# Melting plateau of a metal film on a surge-heated die: a wrong attempt, mended

## 1. Model and conventions

Sought: the time a metal film on a heated die takes to melt through, once it has reached its melting point.

Premises:

1. The die is a half-space $x>0$ with constant thermal conductivity $k$ and constant heat capacity per volume $C$. Heat flows along $x$. The initial temperature $T_0$ is uniform.
2. A constant power per area $P$ is released in the surface plane $x=0$ from $t=0$ on.
3. The film, of thickness $d$, has the temperature of the die surface: no internal thermal resistance, no contact resistance. It stores no sensible heat, and its outer face is adiabatic.
4. The film melts at one temperature $T_m$, with latent heat $L$ per volume of solid. It stays in place and does not react with the die.

Notation:

- $\theta=T-T_0$ is the temperature rise, $\theta_s(t)$ its surface value, and $\Delta T=T_m-T_0$.
- $D=k/C$ is the diffusivity and $b=\sqrt{kC}$ the effusivity of the die.
- $q(t)=-k\,\partial_x\theta|_{x=0}$ is the heat flux, positive into the die.
- $E(t)$ is the latent energy stored per area. The molten thickness is $E/L$, and melting is complete at $E=Q=Ld$.

Energy balance of the surface plane:

$$P=q(t)+\frac{dE}{dt}. \tag{1}$$

Setting: an aluminium anode of thickness 5 µm on a SiC diode, starting at 300 K, under a surge of 100 kW/cm². It is represented by a model film on a model die with four assumed, round parameters. All numerical results below are the model's.

| Assumed parameter | Value |
|---|---|
| Die conductivity $k$ | 150 W/(m K) |
| Die heat capacity $C$ | 3 J/(cm³ K) |
| Film melting point $T_m$ | 930 K |
| Film latent heat $L$ | 1000 J/cm³ |

Hence $\Delta T$ = 630 K and $Q$ = 0.500 J/cm².

## 2. Heating up to the melting point

A unit of heat per area, deposited at $x=0$ at time zero, produces the rise

$$G(x,t)=\frac{1}{b\sqrt{\pi t}}\exp\left(-\frac{x^2}{4Dt}\right).$$

This function solves $C\,\partial_t G=k\,\partial_x^2G$, has zero slope at $x=0$ for $t>0$, and satisfies $\int_0^\infty CG\,dx=1$. The heat equation is linear, so superposition gives the surface rise for any flux history:

$$\theta_s(t)=\frac{1}{b\sqrt{\pi}}\int_0^t\frac{q(t')\,dt'}{\sqrt{t-t'}}. \tag{2}$$

Before melting, $E=0$ and (1) gives $q=P$. Then

$$\theta_s(t)=\frac{2P\sqrt t}{b\sqrt\pi},$$

and the surface reaches the melting point at

$$t_m=\frac{\pi kC\,\Delta T^2}{4P^2}. \tag{3}$$

In the setting, $t_m$ = 140 µs.

For later times define

$$s=t-t_m,\qquad u=\sqrt{\frac{s}{t_m}},\qquad \lambda=\frac{Q}{Pt_m}.$$

The number $\lambda$ is the latent energy of the film divided by the energy supplied before melting starts. In the setting, $\lambda$ = 0.0356.

## 3. The wrong attempt

**This attempt is wrong, and so are its answers.**

**W1.** From $t_m$ on, solid and liquid metal coexist, so the surface stays at $T_m$.

**W2.** The temperature no longer rises, so all the applied power goes into melting: $dE/dt=P$.

**W3.** Integration from $E(t_m)=0$ gives $E_w=P\,(t-t_m)$.

**W4.** Melting is complete at $E_w=Q$. The plateau lasts $\tau_w$ and ends at $t_w$:

$$\tau_w=\frac{Ld}{P}=\lambda t_m,\qquad t_w=t_m+\tau_w\qquad\text{(wrong)}.$$

Wrong numbers for the setting: a plateau of 5 µs, and a fully molten anode at 145 µs.

## 4. The symptom

Test the attempt by putting its own heat flux back into (2).

By (1), line W2 means $q=0$ for $t>t_m$. The die then receives a rectangular flux pulse of height $P$ and length $t_m$. For $t>t_m$,

$$\theta_s(t)=\frac{P}{b\sqrt\pi}\int_0^{t_m}\frac{dt'}{\sqrt{t-t'}}=\frac{2P}{b\sqrt\pi}\left(\sqrt t-\sqrt{t-t_m}\right).$$

With (3) and $t=t_m(1+u^2)$,

$$\frac{\theta_s}{\Delta T}=\sqrt{1+u^2}-u=\frac{1}{\sqrt{1+u^2}+u}. \tag{4}$$

The right side is below 1 for every $u>0$. **The surface cools as soon as the supposed plateau begins.**

At the claimed end of melting, $u=\sqrt\lambda$. There (4) puts the die surface at 822 K, which is 108 K below the melting point.

By premise 3 the film has that same temperature. The attempt therefore has the film melting while it is colder than $T_m$. Lines W1 and W2 contradict each other.

## 5. The faulty line

The fault is in **W2**. Line W1 follows from premise 4, and W3 and W4 are correct consequences of a false input.

- A constant surface temperature means $\partial_t\theta=0$ at $x=0$.
- Zero flux into the die means $\partial_x\theta=0$ at $x=0$.
- W2 takes the first condition to imply the second.

At $t=t_m$ the temperature falls into the die with a surface gradient of magnitude $P/k$, here 6.67 K/µm. The colder material below keeps drawing heat from the surface. Equation (4) shows what happens if that heat is not replaced.

During the plateau the surface temperature is prescribed, and the flux is an unknown to be solved for. The mended line reads

$$\frac{dE}{dt}=p(s)=P-q,\qquad\text{with } q \text{ fixed by } \theta_s=\Delta T.$$

Here $p$ is the power per area that goes into melting; it is zero before $t_m$.

## 6. The mended derivation

### Step 1: the plateau condition

Insert $q=P-p$ in (2) and set $\theta_s=\Delta T$:

$$\Delta T=\frac{2P\sqrt{t_m+s}}{b\sqrt\pi}-\frac{1}{b\sqrt\pi}\int_0^s\frac{p(s')\,ds'}{\sqrt{s-s'}}.$$

By (3), $\Delta T=2P\sqrt{t_m}/(b\sqrt\pi)$. The effusivity cancels and leaves an Abel integral equation:

$$\int_0^s\frac{p(s')\,ds'}{\sqrt{s-s'}}=2P\left(\sqrt{t_m+s}-\sqrt{t_m}\right). \tag{5}$$

### Step 2: inversion

Write (5) with $\sigma$ in place of $s$. Multiply by $(s-\sigma)^{-1/2}$ and integrate over $\sigma$ from 0 to $s$. On the left, exchange the order of integration. The substitution $\sigma=s'+(s-s')\sin^2\varphi$ gives the inner integral:

$$\int_{s'}^{s}\frac{d\sigma}{\sqrt{(s-\sigma)(\sigma-s')}}=\pi.$$

The left side becomes $\pi\int_0^s p\,ds'=\pi E$. Thus

$$E=\frac{2P}{\pi}\int_0^s\frac{\sqrt{t_m+\sigma}-\sqrt{t_m}}{\sqrt{s-\sigma}}\,d\sigma.$$

### Step 3: the stored energy

Substitute $\sigma=s-w^2$ and use $t=t_m+s$:

$$E=\frac{4P}{\pi}\int_0^{\sqrt s}\left(\sqrt{t-w^2}-\sqrt{t_m}\right)dw=\frac{2P}{\pi}\left[t\arcsin\sqrt{\frac st}-\sqrt{t_m s}\right].$$

Since $s/t+t_m/t=1$, the angles $\arcsin\sqrt{s/t}$ and $\arcsin\sqrt{t_m/t}$ add up to $\pi/2$. The result is

$$\boxed{E(t)=P\left[t-\frac2\pi\left(t\arcsin\sqrt{\frac{t_m}{t}}+\sqrt{t_m(t-t_m)}\right)\right]} \tag{6}$$

It holds under premises 1 to 4, from $t_m$ until $E$ reaches $Q$. In scaled form,

$$E=Pt_m\,f(u),\qquad f(u)=\frac2\pi\left[(1+u^2)\arctan u-u\right]. \tag{7}$$

The wrong line W3 has $u^2$ in place of $f(u)$.

### Step 4: where the power goes

From (7), $f'(u)=(4/\pi)\,u\arctan u$, while $dt=2t_m u\,du$. Therefore

$$p=\frac{2P}{\pi}\arctan u,\qquad q=P-p=\frac{2P}{\pi}\arcsin\sqrt{\frac{t_m}{t}}. \tag{8}$$

Consequences:

- At $t=t_m$, $q=P$ and $p=0$. The flux into the die is continuous, and melting starts at zero rate. W2 has the split reversed at this instant.
- The melting power $p$ rises monotonically and stays below $P$.
- Melting takes half the power at $u=1$, that is at $t=2t_m$, if solid metal is still left then.

### Step 5: full melting

Set $E=Q$ in (7). The plateau ends at $u=u_f$, where

$$\boxed{\frac2\pi\left[(1+u_f^2)\arctan u_f-u_f\right]=\lambda=\frac{Ld}{Pt_m}} \tag{9}$$

The function $f$ rises strictly from 0 without bound, so there is one root. The plateau length and the time of full melting are

$$\tau=u_f^2\,t_m,\qquad t_f=t_m+\tau.$$

In the setting, $u_f$ = 0.443, $\tau$ = 27.6 µs and $t_f$ = 168 µs.

### Step 6: the test of section 4, repeated

Insert $q=P$ for $t<t_m$ and the flux (8) for $t>t_m$ in (2). Numerical integration at $t=t_f$ gives a surface temperature of 930.0 K, equal to $T_m$. The spurious cooling is gone.

## 7. Size of the error

### Sign and scaling

Because $\arctan u<\pi/2$, we have $f'(u)<2u$ and so $f(u)<u^2$ for $u>0$. The slip overstates the stored latent energy throughout the plateau, and it understates the plateau length by the factor

$$R=\frac{\tau}{\tau_w}=\frac{u_f^2}{\lambda}>1.$$

Its inverse, $1/R=Q/(P\tau)$, is the mean fraction of the power that melts metal during the plateau. Since $p$ increases with time, this mean grows with $u_f$. Hence $R$ falls as $\lambda$ grows.

Because $\arctan u<u$, we also have $f(u)<4u^3/(3\pi)$, and the ratio of the two sides tends to 1 as $u\to0$. The melt thus starts growing as $(t-t_m)^{3/2}$, whereas W3 makes it linear in time. Inserting the bound in (9) gives

$$\tau>\tau_1=t_m\left(\frac{3\pi\lambda}{4}\right)^{2/3}=\left(\frac{3\pi Ld}{4P}\right)^{2/3}t_m^{1/3}. \tag{10}$$

In the setting $\tau_1$ = 26.9 µs, which is 2.4 % below the root of (9).

The two limits:

- For $\lambda\to0$, $\tau/\tau_1\to1$ and $R\simeq(3\pi/4)^{2/3}\lambda^{-1/3}$, which diverges. With (3), the plateau scales as $d^{2/3}P^{-4/3}$, against the wrong $d/P$.
- For $\lambda\to\infty$, $f(u_f)/u_f^2\to1$ and $R\to1$. The wrong plateau length is the limit in which the latent energy far exceeds $Pt_m$.

### The anode of the setting

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Plateau length (µs) | 5 | 27.6 |
| Time of full melting (µs) | 145 | 168 |
| Energy supplied up to full melting (J/cm²) | 14.5 | 16.8 |
| Heat entering the die during the plateau (J/cm²) | 0 | 2.26 |
| Fraction $p/P$ at the end of the plateau | 1 | 0.266 |
| Molten thickness at $t_w$ (µm) | 5 | 0.40 |

- The true plateau of the model is 5.51 times as long as the wrong one.
- Over the plateau, 18.1 % of the supplied energy melts metal. The rest enters the die.
- When the attempt declares the anode fully molten, 8.0 % of it has melted.
- The time of full melting, and with it the supplied energy, comes out 13.4 % too low. This is smaller than the 81.9 % error in the plateau length, because both calculations share the heating time $t_m$.

Compared with the wrong line W3, the mended equation (6) melts the film far more slowly, as the molten thickness $E/L$ shows for $P$ = 100 kW/cm² and $d$ = 5 µm. The wrong thickness rises linearly and reaches $d$ after $\tau_w$ = 5 µs, when only 0.40 µm has melted according to (6). The mended thickness starts with zero slope, grows at first as $s^{3/2}$, and reaches $d$ only after $\tau$ = 27.6 µs.

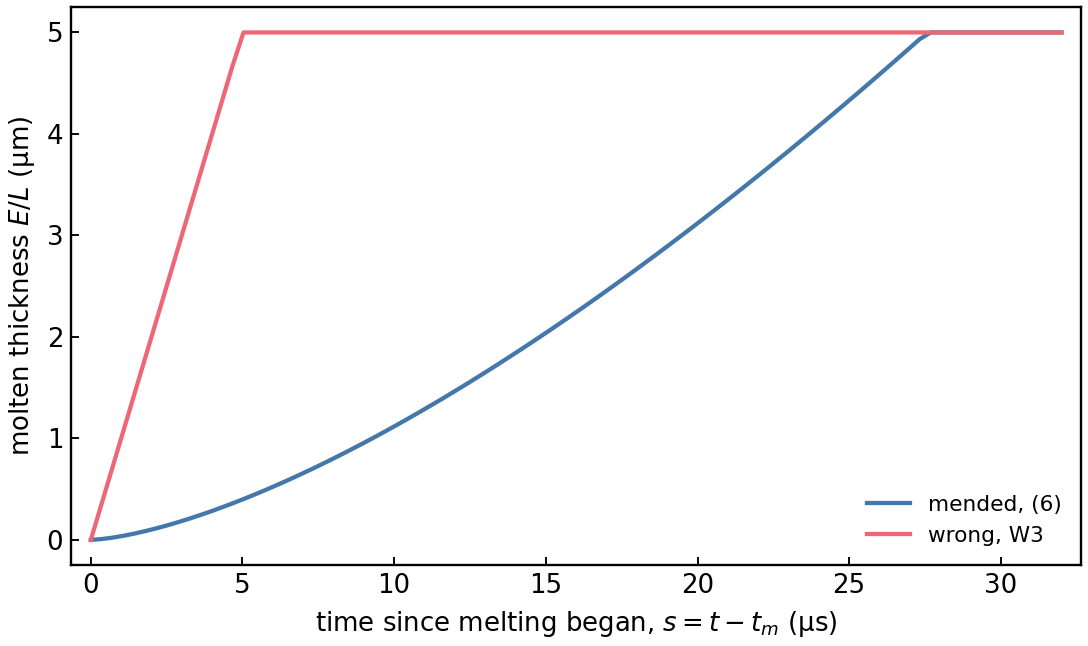

### Other surge powers

By (3), $\lambda=4QP/(\pi kC\,\Delta T^2)$ is proportional to $P$. The error factor $R$ is therefore larger for weaker surges. For the same model film and half-space:

| $P$ (kW/cm²) | $t_m$ (µs) | $\lambda$ | $\tau_w$ (µs) | $\tau$ (µs) | $R$ |
|---|---|---|---|---|---|
| 50 | 561 | 0.0178 | 10 | 68.9 | 6.89 |
| 100 | 140 | 0.0356 | 5 | 27.6 | 5.51 |
| 200 | 35.1 | 0.0713 | 2.50 | 11.1 | 4.44 |
| 400 | 8.77 | 0.143 | 1.25 | 4.49 | 3.60 |

### Melting threshold for a pulse of fixed length

Take a rectangular pulse of length $t_p$. By (3), the surface reaches $T_m$ at the end of the pulse for the power

$$P_0=\Delta T\sqrt{\frac{\pi kC}{4t_p}}.$$

Put $y=P/P_0>1$, so that $t_m=t_p/y^2$, and let $\nu=Q/(P_0t_p)$. Require full melting at $t=t_p$.

The wrong line W3 gives $y-1/y=\nu$, with the root

$$y_w=\frac{\nu+\sqrt{\nu^2+4}}{2}\qquad\text{(wrong)}.$$

The mended equation (6) gives

$$\frac2\pi\left[y\arccos\frac1y-\sqrt{1-\frac1{y^2}}\right]=\nu. \tag{11}$$

The left side vanishes at $y=1$ and grows without bound. Its derivative, $(2/\pi)\left[\arccos(1/y)+\sqrt{y^2-1}/y^2\right]$, is positive, so (11) has one root $y_f$.

For $t_p$ = 100 µs, melting sets in at $P_0$ = 118.4 kW/cm², and $\nu$ = 0.0422.

| Full melting within the pulse | Wrong attempt | Mended |
|---|---|---|
| Threshold power (kW/cm²) | 121.0 | 131.7 |
| Margin above $P_0$ (%) | 2.13 | 11.2 |

The slip puts the threshold power 8.2 % too low. It shrinks the power margin between first melting and full melting by a factor of 5.3.